## Response of an end contact to a change of layer or interface

### Question

A metal contact covers the last stretch, of length $d$, of a p+ silicon-germanium layer of thickness $t=$ 50 nm. The contact resistance is changed in one of four ways, with all else held fixed:

1. the specific contact resistivity $\rho_c$ is cut to a quarter;
2. the contact, and the layer beneath it, are extended to twice the length $d$;
3. the layer thickness $t$ is doubled at fixed resistivity $\rho$;
4. the resistivity $\rho$ is halved at fixed thickness.

What are the sign and size of each effect, with the two-dimensional current flow taken into account?

### Premises and bounds

The layer is modelled as uniform, isotropic and ohmic, with width $W$ and sheet resistance $R_s=\rho/t$. It occupies $-L<x<d$ and $0<y<t$. The metal, an equipotential at zero, lies on $y=t$ for $0<x<d$. The interface obeys $J_y=\phi/\rho_c$, and the plane $x=-L$ is an equipotential that feeds the current $I$. All other surfaces are insulated. If $R$ is the total resistance, the excess resistance is

$$R_{\rm ex}=R-\frac{R_sL}{W}.$$

**Upper bound.** By Thomson's principle, the true current field dissipates the least power among all divergence-free fields that carry $I$ and respect the insulated surfaces. Let $i(x)$ be the current still in the layer under the contact, with $i(0)=I$ and $i(d)=0$. An admissible field is

$$J_x=\frac{i}{Wt},\qquad J_y=-\frac{i'\,y}{Wt},$$

continued by $J_x=I/(Wt)$, $J_y=0$ for $x<0$. The vertical flow dissipates $\rho t\,i'^2/(3W)$ per unit length and the interface $\rho_c i'^2/W$. Hence

$$I^2R_{\rm ex}\le\frac1W\int_0^d\left(R_s i^2+r\,i'^2\right)dx,\qquad r=\rho_c+\frac{\rho t}{3}.$$

The minimum satisfies $r\,i''=R_s i$, so $i=I\sinh[(d-x)/\lambda]/\sinh(d/\lambda)$ with $\lambda=\sqrt{r/R_s}$. Its value is $I^2F(r)$, where

$$F(r)=\frac{\sqrt{R_s r}}{W}\coth\!\left(d\sqrt{\frac{R_s}{r}}\right).$$

**Lower bound.** By Dirichlet's principle, any continuous potential with the value $V$ at $x=-L$ gives a power of at least $V^2/R$. Take $\phi$ independent of $y$: linear for $x<0$, and $\phi=v\cosh[(d-x)/\lambda]/\cosh(d/\lambda)$ under the contact, now with $\lambda=\sqrt{\rho_c/R_s}$. The power under the contact is $v^2/F(\rho_c)$. Minimising the total power over $v$ puts the feed and $F(\rho_c)$ in series, so $V^2/R\le V^2/[R_sL/W+F(\rho_c)]$. For $L=0$ one sets $v=V$ directly. Therefore

$$\boxed{F(\rho_c)\le R_{\rm ex}\le F\!\left(\rho_c+\frac{\rho t}{3}\right)}$$

The relative gap is controlled by $\varepsilon=\rho t/(3\rho_c)$. Raising $r$ from $\rho_c$ to $(1+\varepsilon)\rho_c$ multiplies the integrand above by at most $1+\varepsilon$, so the upper bound is at most $1+\varepsilon$ times the lower one.

### Reasoning before calculation

**Smaller $\rho_c$.** The resistance should fall. The square root in $F(\rho_c)$ contributes a factor 1/2, and the hyperbolic cotangent also falls because $d/\lambda$ doubles. The lower bound thus drops to less than half. Meanwhile $\varepsilon$ quadruples, which loosens the guarantee on the gap.

**Longer contact.** The resistance cannot rise. The old current field, continued by zero into the added piece, is still admissible, and it dissipates the same power as before. The size of the gain is limited because $\coth(d/\lambda)$ cannot fall below 1.

**Thicker layer.** Halving $R_s$ brings a factor $1/\sqrt2$ in the square root. The length $\lambda$ grows by $\sqrt2$, however, so the hyperbolic cotangent rises. The lower bound falls by less than a factor $\sqrt2$, and $\varepsilon$ doubles.

**Lower resistivity.** $R_s$ is the same as for the thicker layer, and so is the lower bound, but $\varepsilon$ is halved instead of doubled. The two changes can also be ranked. Compress the doubled layer to its old thickness by $y=2y'$, with $J'_x=2J_x$ and $J'_y=J_y$. The current is conserved, and the dissipation becomes that of a layer with resistivity $\rho/2$ along $x$ and $2\rho$ along $y'$. Replacing $2\rho$ by $\rho/2$ cannot raise the minimum power. Halving $\rho$ therefore gives an excess resistance no larger than doubling $t$ does.

### Calculation

The model takes the assumed values $\rho=$ 5 × 10⁻⁴ Ω cm, $\rho_c=$ 10⁻⁸ Ω cm², $d=$ 200 nm and $W=$ 1 µm. They give $R_s=$ 100 Ω, $\sqrt{\rho_c/R_s}=$ 100 nm and $\varepsilon=$ 0.0833. The last two columns bound the ratio of the new to the original excess resistance. Each comes from dividing one new bound by the opposite original bound, except for the entry 1, which comes from the argument on the longer contact.

| Case | Lower bound (Ω) | Upper bound (Ω) | Least ratio | Greatest ratio |
|---|---:|---:|---:|---:|
| Original | 10.37 | 10.86 | 1 | 1 |
| $\rho_c$ quartered | 5.003 | 5.785 | 0.461 | 0.558 |
| $d$ doubled | 10.01 | 10.42 | 0.921 | 1 |
| $t$ doubled | 7.959 | 8.839 | 0.733 | 0.852 |
| $\rho$ halved | 7.959 | 8.180 | 0.733 | 0.789 |

For the first, third and fourth changes, the new upper bound lies below the original lower bound, so the bounds alone prove a decrease. For the first, the permitted ratios include 1/2: the bounds do not decide whether the full resistance falls by more or less than half.

For the doubled length, the old and new intervals overlap. The sign then rests on the continued current field, while the bounds limit the reduction to at most 0.857 Ω. For the last two changes, the least ratio exceeds $1/\sqrt2$, which confirms that the resistance falls by less than a factor $\sqrt2$.

### Check against a two-dimensional solution

For $L=0$ the original problem separates. The functions $\cos(q_ny/t)$ satisfy the conditions at $y=0$ and $y=t$ if

$$q_n\tan q_n=b,\qquad b=\frac{\rho t}{\rho_c}.$$

Expanding the constant potential at $x=0$ in these orthogonal functions and integrating the current density there gives

$$\frac1{R_{\rm ex}}=\frac W\rho\sum_{n=0}^{\infty}\frac{2b^2\tanh(q_nd/t)}{q_n(q_n^2+b^2+b)}.$$

All terms are positive. Since $q_n>n\pi$ for $n\ge1$, the terms from $n=6$ on add less than $(2b^2/\pi^3)\sum_{n\ge6}n^{-3}$ to the sum. The first six terms and this limit place $R_{\rm ex}$ between 10.781 Ω and 10.783 Ω, inside the original interval in the table.

The plot below shows both bounds and the six-term two-dimensional result for $L=0$ as $\rho_c$ varies, with $\rho=$ 5 × 10⁻⁴ Ω cm, $t=$ 50 nm, $d=$ 200 nm and $W=$ 1 µm held fixed; the original $\rho_c$ is 1 Ω µm² on its axis. The two-dimensional result stays between the bounds, closer to the upper one, and the gap between them widens as $\rho_c$ is reduced.

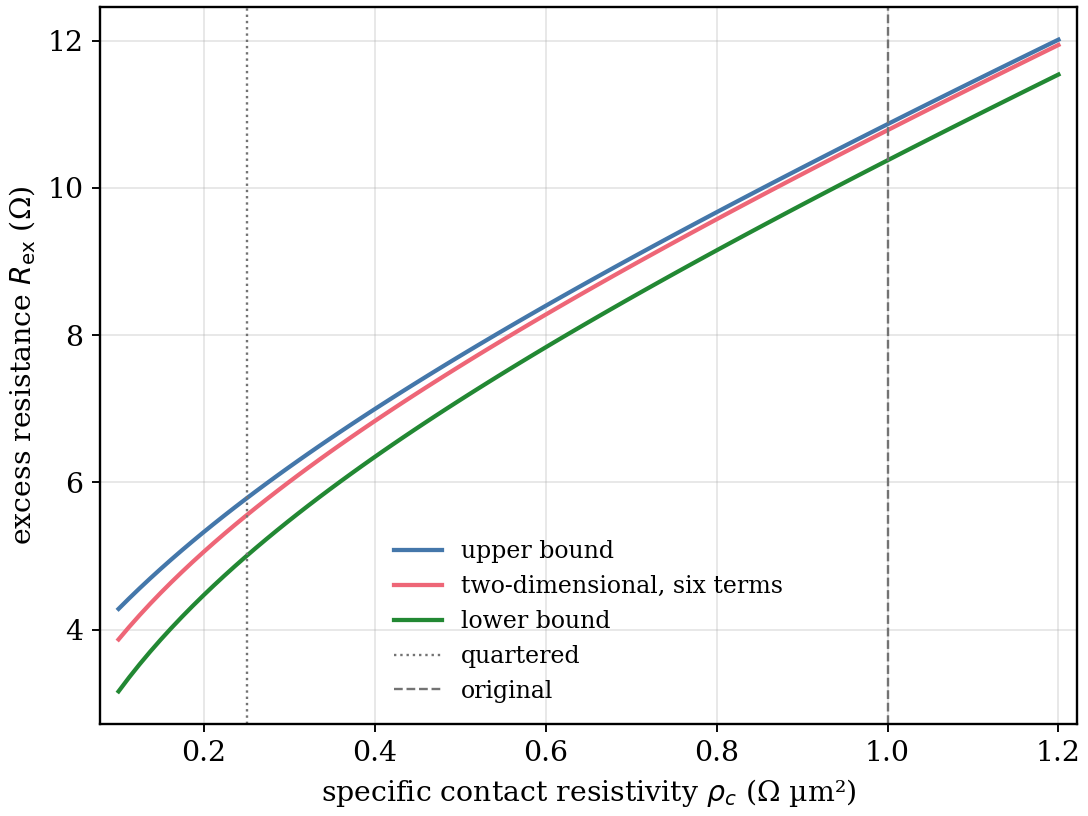

